# Hydrogen loss from one Si(100) dimer during a ramp

**Model.** I take one surface dimer with two states: paired (one H on each Si atom) and bare. The pair leaves as H₂ with rate $r(T)=\nu e^{-E/k_BT}$. In vacuum I set readsorption to zero. The temperature is $T=T_0+bt$, with $b=$ 1 K/s and $T_0=$ 300 K. I use an assumed barrier $E=$ 2.5 eV and an assumed prefactor $\nu=$ 10¹⁵ s⁻¹, both constant, so the temperatures below belong to this model.

**Exact solution.** Let $\theta$ be the probability of the paired state, with initial value $\theta_0$. For many independent dimers it is also the mean paired fraction. Since $dt=dT/b$,

$$\frac{d\theta}{dT}=-\frac{r(T)}{b}\,\theta,\qquad \theta(T)=\theta_0\exp\left[-\frac{\nu}{b}I(T)\right],\qquad I(T)=\int_{T_0}^{T}e^{-E/k_BT'}dT'.$$

With $x=E/k_BT$, $x_0=E/k_BT_0$ and $E_2(x)=\int_1^\infty e^{-xs}s^{-2}ds$, the substitution $T'=T/s$ gives

$$I(T)=T\,E_2(x)-T_0\,E_2(x_0).$$

**General statement.** I define $G(T)=(k_BT^2/E)\,e^{-E/k_BT}$. Its derivative is $G'(T)=(1+2k_BT/E)\,e^{-E/k_BT}$. The bracket lies between 1 and $1+2/x$ on the whole path, so

$$\frac{G(T)-G(T_0)}{1+2/x}<I(T)<G(T)-G(T_0).$$

For $x\to\infty$ at fixed $T_0/T<1$, $G(T_0)/G(T)\to0$ and $I/G\to1$. This gives, for $E\gg k_BT$,

$$\theta\approx\theta_0\exp\left[-\frac{\nu k_BT^2}{bE}e^{-E/k_BT}\right].$$

**Loss temperature.** I call passivation lost at $\theta=\theta_0/e$. The exact condition is $\nu I(T_L)=b$. The approximate one is $x^2e^x=\nu E/(k_Bb)$, which the principal Lambert function $W$ solves:

$$T_A=\frac{E}{2k_B\,W\!\left(\tfrac12\sqrt{\nu E/(k_Bb)}\right)}.$$

Because $I<G$, the approximation reaches the criterion first: $T_A<T_L$.

| $b$ (K/s) | exact $T_L$ (K) | approximate $T_A$ (K) |
|---|---|---|
| 0.1 | 730.7 | 729.8 |
| 1 | 773.3 | 772.4 |
| 10 | 821.2 | 820.0 |

At $b=$ 1 K/s and the exact $T_L$, the approximate formula gives $\theta/\theta_0=$ 0.349, against the exact 0.368.

The loss criterion $\theta=\theta_0/e$ is met where the exact $\theta(T)/\theta_0$ crosses the horizontal line, plotted here for ramps of 0.1, 1 and 10 K/s. The start $T_0=$ 300 K, the barrier $E=$ 2.5 eV and the prefactor $\nu=$ 10¹⁵ s⁻¹ are held fixed. A faster ramp moves the drop, and with it the crossing at $T_L$, to higher temperature.

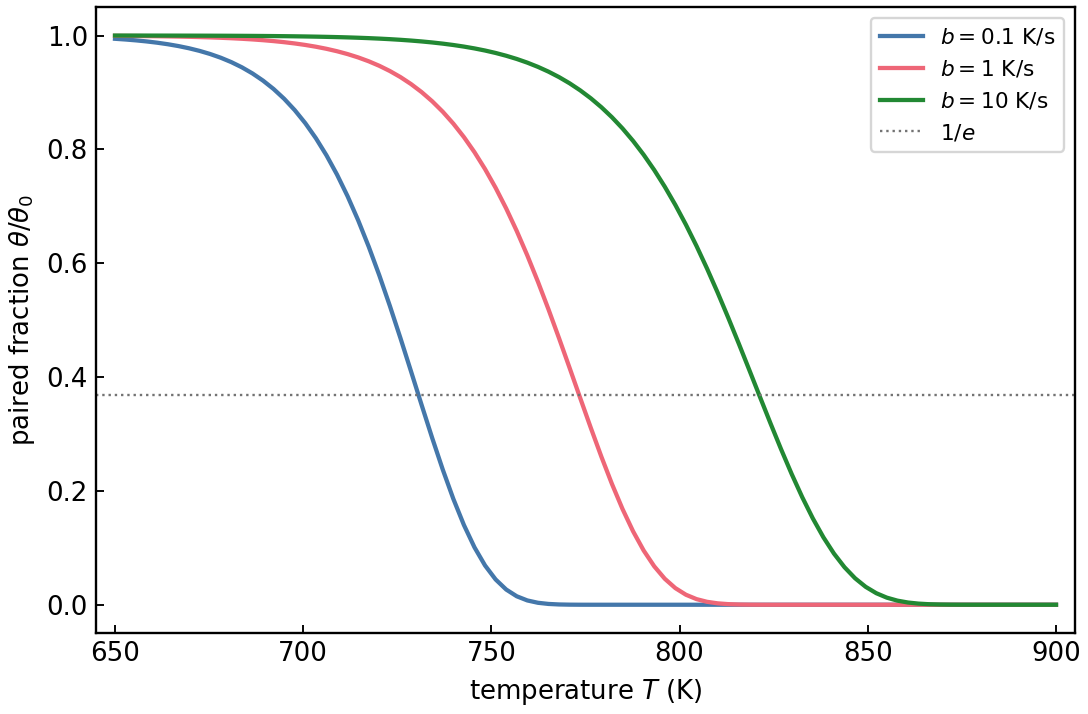

**Ramp-rate dependence.** Differentiating $\nu I(T_L)=b$ with respect to $b$ gives

$$\frac{dT_L}{d\ln b}=\frac{b}{r(T_L)}<\frac{k_BT_L^2}{E}.$$

At 1 K/s the left side is 19.6 K and the bound is 20.6 K. Dividing by $-T_L^2$ and using $I/G\to1$,

$$\frac{d(1/T_L)}{d\ln b}\to-\frac{k_B}{E}\qquad(E/k_BT_L\to\infty,\ T_0/T_L\ \text{fixed}<1).$$

So the logarithmic law applies to the reciprocal: $1/T_L$ falls with limiting slope $-k_B/E$ in $\ln b$, and $T_L$ rises accordingly. In the model, going from 1 to 10 K/s raises $T_L$ by 47.8 K.